Apparent diffusivity of an adsorbing gas in a pore: Knudsen and surface transport

STATEMENT

A gas moves along a straight cylindrical pore of radius r. Molecules cross the open space by Knudsen flight with diffusivity D_K and migrate along the wall with surface diffusivity D_s. Adsorption is linear and fast: the wall density is s = h c, where c is the number of gas molecules per volume of open pore, s is the number adsorbed per wall area, and h is a length. Define

K = 2h/r.

Then transient uptake and steady flow are governed by two different coefficients:

D_app = (D_K + K D_s)/(1 + K)   (transient spreading)
P = D_K + K D_s = (1 + K) D_app   (steady permeability)

The permeability P is defined by J = −P dc/dx. Here J is the net number of molecules, gaseous and adsorbed, that pass a cross-section per time, divided by the open area πr². The coordinate x runs along the pore, and J is positive towards larger x. P has the dimension of a diffusivity because it refers to the gradient of the gas concentration c.

K is the ratio of adsorbed to gaseous molecules in a slice of pore. A slice of length dx holds πr² c dx molecules in the gas and 2πr h c dx on the wall, and the quotient is 2h/r. The total number per open volume is therefore

n = c + 2s/r = (1 + K) c.

The factor 1 + K between P and D_app is this storage factor. Written with the gradient of n, the flux is J = −D_app dn/dx. Written with the gradient of c, it is J = −P dc/dx.

WORKED CASE: AMMONIA IN A MODEL ORGANOSILICATE

The porous organosilicate is represented by straight pores that run through a film of thickness L = 200 nm. The temperature is 300 K, the molecular mass is 17.03 amu, and K = 100. The pore radius r = 1 nm and the surface diffusivity D_s = 10⁻⁹ m²/s are assumed, so the results below belong to the model.

For diffuse re-emission from the wall, D_K = 2r v̄/3 with v̄ = √(8k_B T/(πm)), as the second derivation shows. The numbers are:

Mean speed v̄: 611 m/s
Knudsen diffusivity D_K: 4.07 × 10⁻⁷ m²/s
Surface term K D_s: 1.00 × 10⁻⁷ m²/s
Permeability P: 5.07 × 10⁻⁷ m²/s
Apparent diffusivity D_app: 5.02 × 10⁻⁹ m²/s
Adsorption length h = K r/2: 50 nm

The wall holds 99.0 % of the molecules but carries 19.7 % of the steady flow. Storage is thus mainly on the wall, while transport is mainly through the gas.

FIRST DERIVATION: BALANCE OVER A SLICE

This route treats c and s as continuous fields and takes D_K and D_s as given coefficients.

Step 1. Separate balances. Let a be the net number of molecules adsorbed per wall area and time. A slice of unit length has volume πr² and wall area 2πr. With Fick's law in each phase,

πr² ∂c/∂t = πr² D_K ∂²c/∂x² − 2πr a,
2πr ∂s/∂t = 2πr D_s ∂²s/∂x² + 2πr a.

What leaves the gas enters the wall, so the exchange terms have opposite signs.

Step 2. Sum. Adding the equations and dividing by πr² removes a:

∂/∂t (c + 2s/r) = ∂²/∂x² (D_K c + 2D_s s/r).

This is conservation of the total number and holds for any exchange rate.

Step 3. Fast linear adsorption. Put s = h c, with h constant along the pore. Since 2s/r = K c,

(1 + K) ∂c/∂t = (D_K + K D_s) ∂²c/∂x².

Division by 1 + K gives ∂c/∂t = D_app ∂²c/∂x² with the stated D_app. Because n = (1 + K)c, the total number obeys the same equation. A constant c at the mouth also fixes n there, so uptake into the pore is ordinary diffusion with coefficient D_app.

Step 4. Steady flow. The number crossing a section per time is the gas flux times πr² plus the wall flux times the perimeter 2πr:

πr² J = −πr² D_K dc/dx − 2πr D_s h dc/dx.

Division by πr² gives J = −(D_K + K D_s) dc/dx. Hence P = D_K + K D_s. No storage factor enters, because in steady flow the stored amount does not change.

What "fast" means. Let the exchange be first order, a = k(h c − s), where k is the desorption rate. Write w = 2s/r. The two balances become

∂c/∂t = D_K ∂²c/∂x² − K k c + k w,
∂w/∂t = D_s ∂²w/∂x² + K k c − k w.

A disturbance proportional to sin(qx) exp(−μt) in both fields requires

(D_K q² + K k − μ)(D_s q² + k − μ) = K k².

Insert μ = m₁q² + m₂q⁴ + … for the slow root. The terms in q² give

K(D_s − m₁) + (D_K − m₁) = 0, so m₁ = D_app.

The terms in q⁴ give

m₂ = (D_K − D_app)(D_s − D_app)/[k(1 + K)] = −K(D_K − D_s)²/[k(1 + K)³].

The relative reduction of the decay rate is, to this order,

δ = K(D_K − D_s)² q²/[k(1 + K)³ D_app].

It vanishes as k grows at fixed q, which is the limit used in Step 3.

For a pore with one open mouth and one sealed end, the slowest mode has q = π/(2L). With an assumed desorption rate k = 10⁸ s⁻¹, the model gives δ = 0.00197. Local equilibrium therefore changes the slowest decay rate by less than one percent in this case.

SECOND DERIVATION: FLIGHTS AND STAYS OF ONE MOLECULE

This route follows single molecules. It uses neither Fick's law in the gas nor a balance over a slice, and it obtains D_K along the way. A molecule repeats a cycle: one flight from wall to wall, then one stay on the wall. A collision that returns the molecule at once counts as a stay of zero duration. Let τ_f and τ_s be the mean durations of flight and stay.

Step 1. Geometry of a flight. Molecules leave the wall according to the cosine law. Let β be the angle between the flight and the pore axis, from 0 to π. Let ψ be the angle between the inward normal and the flight projected on the cross-section, from −π/2 to π/2. The cosine of the angle to the normal is sin β cos ψ and the solid angle element is sin β dβ dψ, so the probability is

(1/π) sin²β cos ψ dβ dψ.

The projected chord is 2r cos ψ. The flight length and the axial displacement are

ℓ = 2r cos ψ/sin β,   z = 2r cos ψ cos β/sin β.

Their averages are

⟨ℓ⟩ = (2r/π) ∫ sin β dβ ∫ cos²ψ dψ = (2r/π)(2)(π/2) = 2r,
⟨z⟩ = 0,
⟨z²⟩ = (4r²/π) ∫ cos²β dβ ∫ cos³ψ dψ = (4r²/π)(π/2)(4/3) = 8r²/3.

Step 2. Duration of a flight. Molecules leave a wall in thermal equilibrium with a speed distribution proportional to v³ exp(−mv²/(2k_B T)). One factor v more than in the gas appears because faster molecules cross a surface more often. Hence

⟨1/v⟩ = ∫ v² exp(−mv²/(2k_B T)) dv / ∫ v³ exp(−mv²/(2k_B T)) dv = 1/v̄,

with both integrals from 0 to ∞. Speed and direction are independent, so τ_f = ⟨ℓ⟩⟨1/v⟩ = 2r/v̄.

Without stays, successive flights are independent steps of zero mean, and the diffusivity is

D_K = ⟨z²⟩/(2τ_f) = (8r²/3)(v̄/(4r)) = 2r v̄/3.

Step 3. Duration of a stay. At equilibrium c v̄/4 molecules strike each unit of wall area per time. The number present equals the arrival rate times the mean stay, so

s = (c v̄/4) τ_s, which gives h = v̄ τ_s/4.

The isotherm is linear because τ_s does not depend on c. The storage ratio becomes a ratio of times:

K = 2h/r = v̄ τ_s/(2r) = τ_s/τ_f.

Step 4. Displacement in a cycle. During a stay of duration θ the axial displacement has zero mean and mean square 2D_s θ. Averaged over stays, the mean square is 2D_s τ_s. Flight and stay displacements are independent, so the mean square per cycle is

⟨ξ²⟩ = ⟨z²⟩ + 2D_s τ_s = 2D_K τ_f + 2D_s τ_s.

Step 5. Many cycles. Over a long time t the number of completed cycles, divided by t, tends to 1/(τ_f + τ_s). The cycles are independent and their displacements have zero mean, so cross terms vanish. The contribution of the unfinished cycle to the mean square, divided by t, tends to zero. For the total displacement X,

⟨X²⟩/(2t) → (D_K τ_f + D_s τ_s)/(τ_f + τ_s) = (D_K + K D_s)/(1 + K) = D_app.

By the central limit theorem for such cycles, X has a Gaussian limiting distribution with variance 2D_app t. This Gaussian is the point-source solution of the diffusion equation with coefficient D_app. The density n of many independent molecules therefore spreads with D_app in the long-time limit.

Step 6. Steady flow from the same displacements. Let the total density be linear, n(x) = n₀ − g x, over the whole region from which molecules reach the plane x = 0 in time t. Let the molecules start in local equilibrium, so that X is distributed symmetrically. A linear profile is then unchanged on average, because the average of n₀ − g(x − X) over X is n₀ − g x.

Per open area, the net number that ends on the far side of the plane is

∫₀^∞ [n(−y) − n(y)] Prob(X > y) dy = 2g ∫₀^∞ y Prob(X > y) dy.

Exchanging the order of integration turns the right side into g times the integral of X² over the positive half of its distribution. By symmetry this is g⟨X²⟩/2. Division by t gives, for long t,

J = g⟨X²⟩/(2t) = D_app g.

Since n = (1 + K)c, the slope is g = −(1 + K) dc/dx. Therefore

J = −(1 + K) D_app dc/dx = −(D_K + K D_s) dc/dx,

and P follows without a separate addition of gas and wall fluxes.

Times in the worked case. The mean flight lasts τ_f = 3.27 ps and the mean stay per collision τ_s = 327 ps. With the first-order desorption rate assumed above, a fraction kτ_s = 0.0327 of the collisions leads to adsorption, and the others have zero stay.

CONSEQUENCES

Uptake into an empty pore. Let the mouth be held at gas concentration c₀ from t = 0. While the far end is not yet felt, the diffusion equation gives n = (1 + K)c₀ erfc[x/(2√(D_app t))]. Integration over x gives the uptake per open area:

N = 2(1 + K)c₀ √(D_app t/π) = 2c₀ √[(1 + K)(D_K + K D_s)t/π].

The depth scale √(D_app t) contains D_app, whereas the amount contains the product of storage and permeability. At fixed D_K and D_s, with D_s < D_K, stronger adsorption reduces the depth and raises the amount. The first follows from dD_app/dK = (D_s − D_K)/(1 + K)², the second from the growth of both factors under the root.

Flow through an initially empty film. Hold c = c₀ at x = 0 and c = 0 at x = L. Let n₀ = (1 + K)c₀. Multiplying the diffusion equation by x and integrating over the pore gives

d/dt ∫₀^L x n dx = D_app L (∂n/∂x at L) + D_app n₀.

The flux out at L is −D_app ∂n/∂x. Integration over time gives the number released per open area:

Q = D_app n₀ t/L − (1/L) ∫₀^L x n dx.

At long times n = n₀(1 − x/L), and the last integral is n₀L²/6. Thus

Q → (P c₀/L)(t − t_lag),   t_lag = L²/(6D_app).

The slope measures P and the intercept on the time axis measures D_app. Together they give the storage ratio, K = P/D_app − 1.

In the worked case t_lag = 1330 ns. Inserting P in place of D_app would give 13.1 ns, too short by the factor 1 + K = 101.

The table varies K while r, L, T and D_s keep the values of the worked case:

K | D_app (m²/s) | P (m²/s) | t_lag (ns)
0 | 4.07 × 10⁻⁷ | 4.07 × 10⁻⁷ | 16.4
1 | 2.04 × 10⁻⁷ | 4.08 × 10⁻⁷ | 32.7
10 | 3.79 × 10⁻⁸ | 4.17 × 10⁻⁷ | 176
100 | 5.02 × 10⁻⁹ | 5.07 × 10⁻⁷ | 1330

Down the table D_app falls and P rises. For K → 0 both coefficients become D_K. For K → ∞ at fixed D_s, D_app tends to D_s, while P grows as K D_s.

P stays close to D_K over a wide range of K in which D_app falls steeply, as the plot of both against K shows for ammonia at T = 300 K with r = 1 nm and D_s = 10⁻⁹ m²/s held fixed. Around K = D_K/D_s = 407, where wall and gas carry equal shares of the steady flow, P turns upwards and D_app levels off towards D_s.

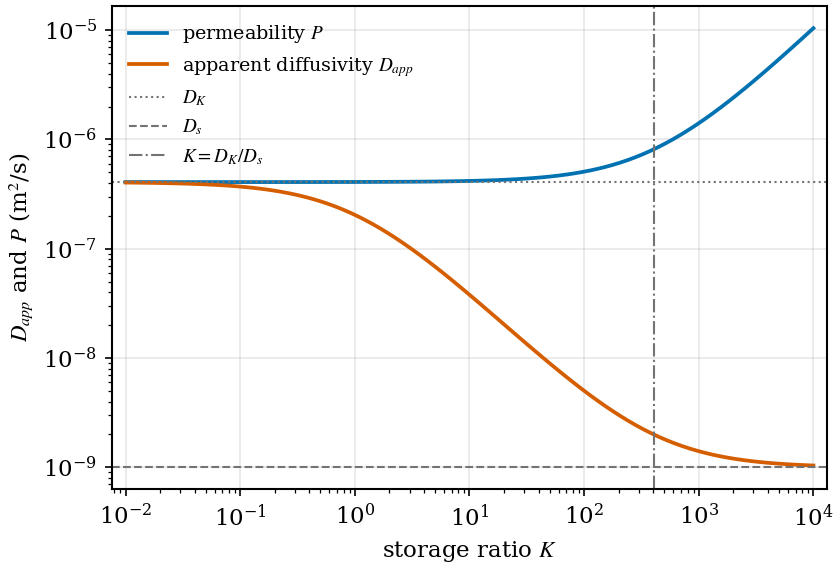

WHAT EACH ROUTE ASSUMES

Both routes assume a straight, uniform pore at constant temperature, a wall coverage low enough for the linear isotherm, and a D_s independent of coverage. Gas molecules meet the wall and not each other.

The slice balance further assumes:
• Fick's law holds in the gas and on the wall, with D_K and D_s supplied as coefficients.
• Adsorption equilibrium holds at each x during the transient. For first-order exchange, δ gives the leading relative error that this assumption causes in the slow decay rate of a mode q.
• The cross-section enters through the ratio of perimeter to area. For another uniform section, 2/r is replaced by that ratio, and D_K by the value for that section.

The route through flights and stays further assumes:
• Molecules move independently of each other.
• They leave the wall with the cosine law and thermal speeds, without memory of their arrival.
• Stays have a finite mean τ_s and are independent of the flights. Their distribution need not be exponential.
• Observation times are long enough for the limits in Step 5, and the pore is long compared with its radius.

The first route takes h and D_K as data. The second derives the linear isotherm from the mean stay and D_K from the flight geometry.